# Grote–Hynes theory as harmonic transition-state theory

A particle that crosses a barrier while coupled to a harmonic bath feels friction with memory. In the full space of particle and bath there is no friction, and the same crossing is passage over a multidimensional saddle. The problems below follow Pollak's derivation, which obtains the Grote–Hynes rate from this second view, and then apply it to a model of an oxygen interstitial jumping in silicon.

## Model and conventions

All coordinates are mass-weighted, so every mass is 1. The particle has coordinate $q$ and momentum $p$; the bath has $N$ modes with coordinates $x_j$, momenta $p_j$, angular frequencies $\omega_j>0$ and couplings $c_j$, not all zero:

$$H=\frac{p^2}{2}+V(q)+\sum_{j=1}^{N}\left[\frac{p_j^2}{2}+\frac{\omega_j^2}{2}\left(x_j-\frac{c_j}{\omega_j^2}\,q\right)^2\right].$$

- $V$ has a well at $q_0$ with $V''(q_0)=\omega_0^2$ and a barrier top at $q_b$ with $V''(q_b)=-\omega_b^2$, where $\omega_0,\omega_b>0$. The barrier height is $E_b=V(q_b)-V(q_0)$.
- Motion is classical, and $\beta=1/(k_BT)$.
- The Laplace transform is $\hat\gamma(s)=\int_0^\infty e^{-st}\gamma(t)\,dt$.
- The rate $k$ counts escapes per unit time over one saddle.

The square in $H$ vanishes at $x_j=c_jq/\omega_j^2$. Hence $V(q)$ is the potential energy after the bath has relaxed at fixed $q$, and $\omega_0$ and $\omega_b$ belong to this relaxed profile.

## Problem 1: Where is the friction?

Eliminate the bath from the equations of motion and identify the memory kernel.

**Solution.** Hamilton's equations give

$$\ddot x_j=-\omega_j^2x_j+c_jq,\qquad \ddot q=-V'(q)+\sum_j c_j\left(x_j-\frac{c_j}{\omega_j^2}q\right).$$

Each bath mode is a driven oscillator. Solving it and integrating the driving term by parts yields

$$x_j(t)-\frac{c_j}{\omega_j^2}q(t)=\left[x_j(0)-\frac{c_j}{\omega_j^2}q(0)\right]\cos\omega_jt+\frac{p_j(0)}{\omega_j}\sin\omega_jt-\frac{c_j}{\omega_j^2}\int_0^t\cos[\omega_j(t-t')]\,\dot q(t')\,dt'.$$

Insert this into the equation for $q$. The terms with initial bath values form a force $\xi(t)$, and the rest is friction with memory:

$$\ddot q+V'(q)+\int_0^t\gamma(t-t')\,\dot q(t')\,dt'=\xi(t),\qquad \gamma(t)=\sum_j\frac{c_j^2}{\omega_j^2}\cos\omega_jt.$$

The Laplace transform of the kernel is

$$\hat\gamma(s)=\sum_j\frac{c_j^2}{\omega_j^2}\,\frac{s}{s^2+\omega_j^2}.$$

## Problem 2: Hessians at the well and the saddle

Find the stationary points of the full potential and the determinants of their Hessians.

**Solution.** A vanishing derivative with respect to $x_j$ requires $x_j=c_jq/\omega_j^2$. The derivative with respect to $q$ then reduces to $V'(q)=0$. The well and the saddle therefore lie at $q_0$ and $q_b$ with a relaxed bath, and their energy difference is $E_b$.

With $\kappa=V''$ at the stationary point, the Hessian $K$ has the entries

$$K_{00}=\kappa+\sum_j\frac{c_j^2}{\omega_j^2},\qquad K_{0j}=K_{j0}=-c_j,\qquad K_{ij}=\omega_j^2\delta_{ij}\quad(i,j\ge1).$$

Add $c_j/\omega_j^2$ times row $j$ to row 0, for every $j$. This leaves the determinant unchanged, removes the entries $-c_j$ from row 0 and turns its first entry into $\kappa$. Therefore

$$\det K=\kappa\prod_j\omega_j^2,$$

which is $\omega_0^2\prod_j\omega_j^2$ at the well and $-\omega_b^2\prod_j\omega_j^2$ at the saddle. The couplings have dropped out of both determinants.

## Problem 3: The unstable frequency

Show that the saddle has one unstable mode, and find the equation for its growth rate $\lambda$.

**Solution.** A mode growing as $e^{st}$ with $s>0$ belongs to an eigenvalue $-s^2$ of $K$, so $\det(K+s^2)=0$. The row operation of Problem 2, now with factors $c_j/(\omega_j^2+s^2)$, gives

$$\det(K+s^2)=\prod_j(\omega_j^2+s^2)\left[s^2-\omega_b^2+\sum_j\left(\frac{c_j^2}{\omega_j^2}-\frac{c_j^2}{\omega_j^2+s^2}\right)\right].$$

The sum equals

$$\sum_j\frac{c_j^2}{\omega_j^2}\,\frac{s^2}{s^2+\omega_j^2}=s\,\hat\gamma(s).$$

The product in front is positive, so the bracket must vanish:

$$\lambda^2+\lambda\hat\gamma(\lambda)=\omega_b^2\qquad\Longleftrightarrow\qquad \lambda=\frac{\omega_b^2}{\lambda+\hat\gamma(\lambda)}.$$

This is the Grote–Hynes equation. Its left side in the first form grows strictly from 0 to infinity with $\lambda$, so there is one positive root, and it is simple. $K$ thus has one negative eigenvalue, $-\lambda^2$. No eigenvalue is zero, because $\det K\neq0$; the other $N$ are positive and are called $\lambda_j^2$. Since $\hat\gamma(\lambda)>0$, the root obeys $\lambda<\omega_b$.

Equating the two expressions for the saddle determinant gives

$$\lambda^2\prod_j\lambda_j^2=\omega_b^2\prod_j\omega_j^2.$$

## Problem 4: The harmonic rate in the full space

Let $\rho$ be the normal coordinate of the unstable mode, with $\rho=0$ at the saddle. Compute the thermal one-way flux through the plane $\rho=0$, divided by the population of the well. Use quadratic expansions at both stationary points.

**Solution.** At the well the quadratic potential is positive definite, with normal frequencies $\Omega_0,\dots,\Omega_N$. Up to a common constant, the population is

$$Z_0=\left(\frac{2\pi}{\beta}\right)^{(N+1)/2}\prod_{i=0}^{N}\frac{1}{\Omega_i}\sqrt{\frac{2\pi}{\beta}},$$

where the first factor comes from the momenta. On the plane $\rho=0$ the flux is

$$\Phi=e^{-\beta E_b}\int_0^\infty p_\rho\,e^{-\beta p_\rho^2/2}\,dp_\rho\;\left(\frac{2\pi}{\beta}\right)^{N/2}\prod_{j=1}^{N}\frac{1}{\lambda_j}\sqrt{\frac{2\pi}{\beta}}.$$

The remaining integral is $1/\beta$. In the ratio, all powers of $2\pi/\beta$ except one cancel:

$$k=\frac{\Phi}{Z_0}=\frac{1}{2\pi}\,\frac{\prod_{i=0}^{N}\Omega_i}{\prod_{j=1}^{N}\lambda_j}\,e^{-\beta E_b}.$$

Within the quadratic saddle no trajectory returns to this plane. From $\ddot\rho=\lambda^2\rho$ and $\rho(0)=0$ follows $\rho(t)=\dot\rho(0)\sinh(\lambda t)/\lambda$, which keeps the sign of $\dot\rho(0)$ for all $t>0$.

## Problem 5: The Grote–Hynes rate

Combine the pieces, and compare with the flux through the plane $q=q_b$.

**Solution.** Problem 2 gives $\prod_i\Omega_i=\omega_0\prod_j\omega_j$. Problem 3 gives $\prod_j\lambda_j=(\omega_b/\lambda)\prod_j\omega_j$. The bath frequencies cancel:

$$\boxed{\,k=\frac{\omega_0}{2\pi}\,\frac{\lambda}{\omega_b}\,e^{-E_b/(k_BT)}\,}$$

The premises are a thermally populated well, classical motion, quadratic expansions at the well and the saddle, and no return after a trajectory has left the saddle region.

For the plane $q=q_b$, the bath integral at fixed $q$ is $\prod_j\sqrt{2\pi/\beta}/\omega_j$, whatever the value of $q$. It cancels between flux and population, which leaves

$$k_q=\frac{\omega_0}{2\pi}e^{-E_b/(k_BT)},\qquad \frac{k}{k_q}=\frac{\lambda}{\omega_b}<1.$$

The factor $\lambda/\omega_b$ appears as a dynamical correction when $q$ alone is watched. In the full space it follows from tilting the dividing plane until it is normal to the unstable mode.

## Problem 6: Who moves at the saddle?

Find the share of the unstable mode that lies along $q$.

**Solution.** Let the eigenvector have component $a$ along $q$ and $a_j$ along $x_j$. Row $j$ of $Ka=-\lambda^2a$ reads $-c_ja+\omega_j^2a_j=-\lambda^2a_j$, so $a_j=c_ja/(\omega_j^2+\lambda^2)$. Normalising to unit length gives

$$a^2=\left[1+\sum_j\frac{c_j^2}{(\omega_j^2+\lambda^2)^2}\right]^{-1}.$$

In mass-weighted coordinates $a^2$ is also the particle's share of the kinetic energy in this mode.

## Problem 7: An oxygen interstitial jump in silicon

Let $q$ be the mass-weighted path coordinate of the oxygen atom between two neighbouring sites, and let the $x_j$ be lattice modes. Find $\lambda$, the oxygen share of the unstable mode and the jump rate at 1200 K for this model:

- The assumed barrier is $E_b=$ 2.5 eV.
- The assumed frequencies are $\omega_0=$ 7 × 10¹³ s⁻¹ and $\omega_b=$ 5 × 10¹³ s⁻¹.
- The lattice has an assumed Debye density of modes, $3\omega^2/\omega_D^3$ up to $\omega_D$, normalised to 1. The cutoff $\omega_D=k_B\theta_D/\hbar$ uses the compiled Debye temperature of Si, $\theta_D=$ 645 K (Råsander 2015).
- All modes have equal weight, $c_j^2/\omega_j^2=\Omega_c^2/N$ with $N\to\infty$, and the assumed coupling is $\Omega_c=$ 6 × 10¹³ s⁻¹. Then $\gamma(0)=\Omega_c^2$.

**Solution.**

*Kernel.* The cutoff is $\omega_D=$ 8.44 × 10¹³ s⁻¹. The sum over modes becomes an integral:

$$\hat\gamma(s)=\Omega_c^2\int_0^{\omega_D}\frac{3\omega^2}{\omega_D^3}\,\frac{s}{s^2+\omega^2}\,d\omega=\frac{3\Omega_c^2s}{\omega_D^2}\left[1-\frac{s}{\omega_D}\arctan\frac{\omega_D}{s}\right].$$

*Unstable frequency.* With $z=\lambda/\omega_D$ the Grote–Hynes equation reads

$$z^2+\frac{3\Omega_c^2}{\omega_D^2}\,z^2\left(1-z\arctan\frac1z\right)=\frac{\omega_b^2}{\omega_D^2}.$$

Its root is $z=$ 0.4499, so $\lambda=$ 3.80 × 10¹³ s⁻¹ and $\lambda/\omega_b=$ 0.760.

*Check by diagonalisation.* Take 60 modes at $\omega_j=\omega_D[(j-\tfrac12)/N]^{1/3}$, which sample the Debye density, and diagonalise the saddle Hessian. Its negative eigenvalue gives $\lambda/\omega_D=$ 0.4500, without any use of the friction kernel.

*Oxygen share.* The sum of Problem 6 becomes

$$\frac{3\Omega_c^2}{\omega_D^2}\int_0^1\frac{x^4\,dx}{(x^2+z^2)^2}=\frac{3\Omega_c^2}{\omega_D^2}\left[1+\frac{z^2}{2(1+z^2)}-\frac{3z}{2}\arctan\frac1z\right],$$

so $a^2=$ 0.681. The lattice carries the remaining 0.319 of the mode.

Solving the Grote–Hynes equation and evaluating the oxygen share can be repeated for other couplings; the figure shows $\lambda/\omega_b$ and $a^2$ against $\Omega_c$, with $\omega_b=$ 5 × 10¹³ s⁻¹ and $\theta_D=$ 645 K held fixed. Both equal 1 without coupling and fall as it grows. At strong coupling $a^2$ lies well below $\lambda/\omega_b$, and the lattice carries most of the unstable mode.

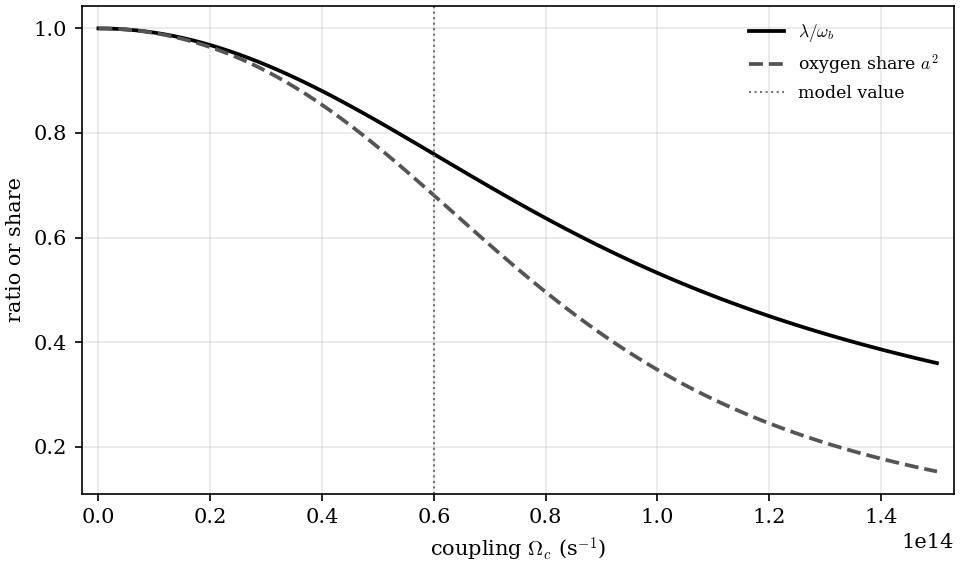

*Rate.*

| Quantity | Value |
|---|---|
| $k_q$, plane $q=q_b$ | 353 s⁻¹ |
| $k$, plane normal to the unstable mode | 268 s⁻¹ |
| $1/k$, mean waiting time if this saddle is the sole exit | 0.00373 s |

These values belong to the model, since they rest on the assumed parameters.

*Reading the result.* Two consequences show what the lattice does:

1. With the lattice held fixed at the saddle, the curvature along $q$ is $K_{00}=\Omega_c^2-\omega_b^2$. It is positive for these parameters, so the oxygen atom alone sits in a minimum there. The way down opens through joint motion with the lattice.
2. The kernel obeys $\hat\gamma(0)=0$. Replacing $\hat\gamma(\lambda)$ by this static friction would give $\lambda=\omega_b$ and no reduction of the rate. The reduction found here comes from the friction at the growth rate $\lambda$ itself, and hence from memory.

The factor $\lambda/\omega_b$ contains no temperature. With fixed model parameters, a plot of $\ln k$ against $1/(k_BT)$ therefore has the slope $-E_b$, and the lattice coupling changes the prefactor alone.